# Alignment error of an oxide-filled trench mark with tilted groove floors

## Problem

An alignment mark consists of parallel trenches etched into a substrate, with period $p$ = 8000 nm and with grooves and lands of equal width $p/2$. Oxide fills the grooves, covers the lands and ends in a flat top surface. For the oxide I take an assumed real index $n$ = 1.45, so the numbers below belong to this model mark. The mean groove depth is $d$ = 100 nm. Each groove floor is a tilted plane, deeper by $D$ = 2 nm at one wall than at the other, with the same sense of tilt in every groove.

The mark is lit at normal incidence by a coherent plane wave of vacuum wavelength $\lambda$ = 850 nm. The sensor passes the reflected orders $+1$ and $-1$, blocks the others, and takes the position of the resulting interference fringes as the position of the mark.

1. Find the amplitudes of the two orders in scalar theory.
2. Find the error in the reported position, with its sign, to first order in $D$. Compare it with the result that keeps $D$ finite.
3. Find the smallest mean depth at which the error vanishes, and the range of depths around it in which the error stays within $t$ = 1 nm. Evaluate the error also at depths of 40, 200 and 280 nm.
4. Show that the power imbalance of the two orders measures the tilt. Find the error left after a correction based on this imbalance, if the depth used in the correction is too large by 5 nm.

## Solution

### Premises and conventions

I put $x$ across the trenches, with $x=0$ at the middle of a groove, and I count the depth $h(x)$ downward from the lands. Over one period,

$$
h(x)=\begin{cases} d+\dfrac{2D}{p}\,x, & -p/4<x<p/4,\\ 0, & p/4<x<3p/4. \end{cases}
$$

A positive $D$ means that the groove is deeper on its $+x$ side. The walls are vertical, and $|D|<2d$, so the whole floor lies below the lands.

My optical premises are these:

- The field is a scalar with time factor $e^{-i\omega t}$, and the grating is infinitely long and strictly periodic.
- The relief acts as a thin phase screen. Light reflected at $x$ travels the extra geometrical path $2h(x)$ in the oxide and keeps its lateral position while doing so.
- Lands and floors are the same oxide–substrate interface and have the same reflection coefficient.
- Light is reflected once at that interface. Repeated reflections within the oxide are left out of the model.
- The sensor treats the two orders alike and adds no phase difference between them.

The two orders leave at equal and opposite angles, with $\sin\theta=\lambda/p$ = 0.106 in air. They therefore gain the same phase in the flat oxide cover and have the same transmission through its top surface. These common factors, and the common reflection coefficient, cancel from the fringe position and from the ratio of the two powers, so I drop them. The specular reflection from the top surface joins the zeroth order, which is blocked.

What remains is the reflection function

$$
r(x)=\exp\!\left[\,i\,\frac{4\pi n\,h(x)}{\lambda}\right].
$$

I introduce three dimensionless quantities,

$$
u=\frac{2\pi x}{p},\qquad \beta=\frac{2\pi n d}{\lambda},\qquad \varepsilon=\frac{4nD}{\lambda},
$$

and restrict the tilt to $|\varepsilon|<1$. The phase of $r$ is then $2\beta+\varepsilon u$ in the groove, $|u|<\pi/2$, and zero on the land. With the data,

$\beta = 2\pi$ × 1.45 × 100 nm / (850 nm) = 1.072 rad,

$\varepsilon$ = 4 × 1.45 × 2 nm / (850 nm) = 0.01365.

### 1. Amplitudes of the two orders

I expand $r=\sum_m c_m e^{imu}$. With my time factor, the order $m=+1$ travels toward $+x$. The two coefficients I need are

$$
c_{\pm1}=\frac{1}{2\pi}\left[e^{2i\beta}\int_{-\pi/2}^{\pi/2}e^{i(\varepsilon\mp1)u}\,du+\int_{\pi/2}^{3\pi/2}e^{\mp iu}\,du\right].
$$

The land integral equals $-2$ for either sign. The groove integral is

$$
\frac{2\sin[(\varepsilon\mp1)\pi/2]}{\varepsilon\mp1}=\frac{2\cos(\pi\varepsilon/2)}{1\mp\varepsilon}.
$$

Writing $C=\cos(\pi\varepsilon/2)$, I obtain

$$
c_{\pm1}=\frac{1}{\pi}\left(A_\pm e^{2i\beta}-1\right),\qquad A_\pm=\frac{C}{1\mp\varepsilon}. \tag{1}
$$

Each order is the sum of a land contribution $-1/\pi$ and a groove contribution of phase $2\beta$. The tilt leaves that phase unchanged, but it gives the groove contribution different weights in the two orders: here $A_+$ = 1.0136 and $A_-$ = 0.98631. Unless the groove and land contributions are collinear in the complex plane, the two sums then have different phases.

The efficiencies, relative to a flat surface under the same cover, are

$$
\eta_\pm=|c_{\pm1}|^2=\frac{1+A_\pm^2-2A_\pm\cos2\beta}{\pi^2}. \tag{2}
$$

For this mark $\eta_+$ = 0.3168 and $\eta_-$ = 0.3082. For a level floor both reduce to

$$
\eta_0=\frac{4}{\pi^2}\sin^2\beta, \tag{3}
$$

which is 0.3125 at the given depth.

### 2. The position error

The two transmitted orders produce the intensity

$$
\left|c_{+1}e^{iu}+c_{-1}e^{-iu}\right|^2=\eta_++\eta_-+2\sqrt{\eta_+\eta_-}\,\cos(2u-\Theta),
$$

where $\Theta=\arg\left(c_{-1}c_{+1}^*\right)$. The fringes have period $p/2$. I choose $-\pi<\Theta\le\pi$, which selects the maximum nearest to the groove centre. It lies at $u=\Theta/2$, so the sensor reports the position

$$
\Delta x=\frac{p}{4\pi}\,\Theta. \tag{4}
$$

To check the factor and the sign, I take a mark with level floors and move it rigidly by $x_0$. Each $c_m$ is multiplied by $e^{-2\pi i m x_0/p}$, so $\Theta=4\pi x_0/p$, and (4) returns $x_0$ for $|x_0|<p/4$. My tilted mark has its groove centred at zero, so any nonzero $\Delta x$ is an alignment error.

From (1),

$$
\pi^2c_{-1}c_{+1}^*=1+A_+A_--(A_++A_-)\cos2\beta+i\,(A_+-A_-)\sin2\beta .
$$

The three combinations of weights are

$$
A_+A_-=\frac{C^2}{1-\varepsilon^2},\qquad A_++A_-=\frac{2C}{1-\varepsilon^2},\qquad A_+-A_-=\frac{2\varepsilon C}{1-\varepsilon^2}.
$$

Multiplying by the positive number $1-\varepsilon^2$ does not change the argument. With $\cos2\beta=1-2\sin^2\beta$ I find

$$
\Delta x=\frac{p}{4\pi}\arg(X+iY), \tag{5}
$$

$$
X=4C\sin^2\beta+(1-C)^2-\varepsilon^2,\qquad Y=4\varepsilon C\sin\beta\cos\beta .
$$

This holds for finite tilt within my premises. Where $X>0$, the argument is $\arctan(Y/X)$.

For small tilt I expand at fixed $\beta$ with $\sin\beta\neq0$. Since $C=1+O(\varepsilon^2)$ and $(1-C)^2=O(\varepsilon^4)$,

$$
\frac{Y}{X}=\varepsilon\cot\beta\left[1+\frac{\varepsilon^2}{4\sin^2\beta}+O(\varepsilon^4)\right].
$$

I then use $\arctan z=z-z^3/3+\dots$ and $1/\sin^2\beta=1+\cot^2\beta$ to get

$$
\Theta=\varepsilon\cot\beta\left[1+\frac{\varepsilon^2}{12}\left(3-\cot^2\beta\right)+O(\varepsilon^4)\right]. \tag{6}
$$

The leading term, inserted in (4), is the formula I want:

$$
\boxed{\;\Delta x\simeq L\cot\frac{2\pi n d}{\lambda},\qquad L=\frac{n\,p\,D}{\pi\lambda}\;} \tag{7}
$$

The expansion requires $|\varepsilon|\ll|\sin\beta|$, which also makes $|\varepsilon|$ small compared with one. The length $L$ carries the sign of $D$, so the reported position moves toward the deeper side of the groove when $\cot\beta>0$ and toward the shallower side when $\cot\beta<0$.

With the data,

$L$ = 1.45 × 8000 nm × 2 nm / (π × 850 nm) = 8.688 nm,

$\Delta x$ ≃ 8.688 nm × 0.5450 = **4.73 nm**, toward the deeper side.

The error is larger than both the floor height difference that causes it and the tolerance $t$.

For the finite-tilt result I need $X$ = 3.0832 and $Y$ = 0.022931. They give $\Theta$ = 0.0074373 rad, and (5) gives $\Delta x$ = 4.73473 nm, against 4.73453 nm from (7). The relative difference is 4.2 × 10⁻⁵, and the correction term in (6) predicts 4.2 × 10⁻⁵.

I can check (7) by a second route in the limit of a shallow mark, $|D|\ll d\ll\lambda/n$. There $r\simeq1+4\pi i\,n h/\lambda$, so the sensor locates the first Fourier harmonic of the depth profile itself. That harmonic follows from

$$
\int_{-\pi/2}^{\pi/2}\left(d+\frac{Du}{\pi}\right)e^{-iu}\,du=2d-\frac{2iD}{\pi}.
$$

It peaks at $u_0$ with $\tan u_0=D/(\pi d)$, that is, at $x\simeq pD/(2\pi^2d)$, on the deeper side. Setting $\cot\beta\simeq1/\beta$ in (7) gives the same expression, with $n$ and $\lambda$ cancelling.

### 3. Choice of depth

The cotangent first vanishes at $\beta=\pi/2$, which is the quarter-wave depth

$d_q=\lambda/(4n)$ = 850 nm / (4 × 1.45) = **146.6 nm**.

This zero survives at finite tilt. At $\beta=\pi/2$ equation (1) gives $c_{\pm1}=-(1+A_\pm)/\pi$. Both amplitudes are real and negative for $|\varepsilon|<1$, so $\Theta=0$. By (3), the same depth maximises the level-floor efficiency, at $4/\pi^2$ = 0.405.

Around this depth I write $\cot\beta=-\tan(\beta-\pi/2)$. The first-order condition $|\Delta x|\le t$ becomes

$$
|d-d_q|\le w,\qquad w=\frac{\lambda}{2\pi n}\arctan\frac{t}{|L|}. \tag{8}
$$

Numerically,

$w$ = 93.30 nm × arctan(1 nm / 8.688 nm) = 10.7 nm.

The mean depth must therefore lie between **135.9 nm and 157.2 nm**.

How closely must the depth be held to $d_q$ if the tilt is smaller or larger than mine? I plot the error (5) against the mean depth for $D$ = 1, 2 and 4 nm, keeping $p$ = 8000 nm, $\lambda$ = 850 nm and $n$ = 1.45 fixed. All three curves change sign at the same depth $d_q$, but a larger tilt makes the crossing steeper, so doubling $D$ roughly halves the range of depths in which the error stays between $-t$ and $+t$.

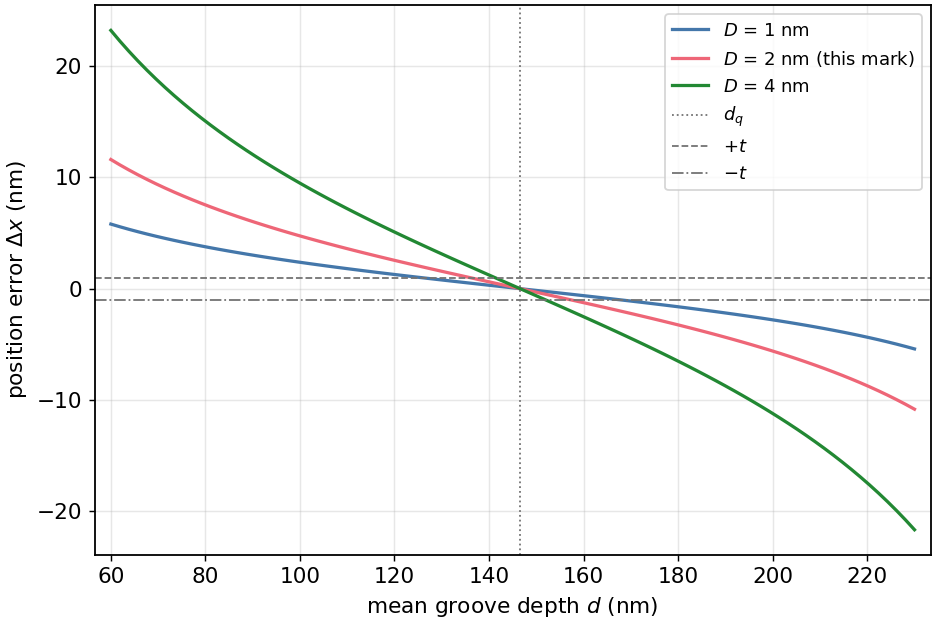

The table collects the requested depths. In every row $X>0$, so (5) is evaluated with the arctangent.

| Mean depth (nm) | $\eta_0$ from (3) | $\Delta x$ from (7) (nm) | $\Delta x$ from (5) (nm) |
|---|---|---|---|
| 40 | 0.0700 | 19.01 | 19.01 |
| 100 | 0.312 | 4.735 | 4.735 |
| 146.6 | 0.405 | 0 | 0 |
| 200 | 0.286 | −5.604 | −5.604 |
| 280 | 0.00794 | −61.45 | −61.41 |

The same floor tilt gives errors of opposite sign on the two sides of $d_q$. The last row has both the weakest signal and the largest error, because it lies closest to the half-wave depth $\lambda/(2n)$ = 293.1 nm.

At the half-wave depth itself $\sin\beta=0$, so the premise of (7) fails and I return to (1). It gives $c_{\pm1}=(A_\pm-1)/\pi$. For my tilt $A_+>1>A_-$, so the two amplitudes are real and of opposite sign. Then $\Theta=\pi$, and the fringes are displaced by half their period, $p/4$ = 2000 nm. These fringes are produced by the tilt alone, since a level floor would give no first orders at this depth. Their efficiency is $\eta_+$ = 1.9 × 10⁻⁵.

### 4. Correction from the power imbalance

I define the imbalance as

$$
a=\frac{\eta_+-\eta_-}{\eta_++\eta_-}.
$$

To first order $A_\pm\simeq1\pm\varepsilon$, and (2) becomes

$$
\pi^2\eta_\pm\simeq2(1\pm\varepsilon)(1-\cos2\beta),\qquad\text{or}\qquad \eta_\pm\simeq\eta_0\,(1\pm\varepsilon).
$$

Reversing the tilt exchanges the two orders, so $a$ is odd in $\varepsilon$. For $\sin\beta\ne0$ it follows that

$$
a=\varepsilon+O(\varepsilon^3)\simeq\frac{4nD}{\lambda}. \tag{9}
$$

To this order the imbalance is independent of the depth. It is also unaffected by a rigid displacement of the mark, which changes the phases of the $c_m$ and leaves their moduli alone. The efficiencies from (2) give $a$ = 0.01365, and inverting (9) returns $D\simeq\lambda a/(4n)$ = 2.00 nm, the height difference I started from.

Since $L=p\varepsilon/(4\pi)$, I can replace the tilt in (7) by the imbalance. With a depth $d'$ supplied to the correction, the estimated error is

$$
\Delta x_{\rm est}=\frac{p\,a}{4\pi}\cot\frac{2\pi n d'}{\lambda}. \tag{10}
$$

For $d'=d$ this is 4.73 nm, in agreement with part 2. The sensitivity to the depth follows from differentiating (7):

$$
\frac{\partial\,\Delta x}{\partial d}=-\frac{2\pi n}{\lambda}\,\frac{L}{\sin^2\beta}.
$$

At the given depth this is −0.121 nm of position per nm of depth. A depth that is too large by 5 nm thus makes the estimate too small, by about 0.60 nm in this linear approximation.

Evaluating (10) directly at $d'$ = 105 nm gives $\Delta x_{\rm est}$ = 4.15 nm. After I subtract it from the reported position, the remaining error is

$\Delta x-\Delta x_{\rm est}$ = 4.73 nm − 4.15 nm = **0.59 nm**,

still toward the deeper side of the groove and now within the tolerance of 1 nm.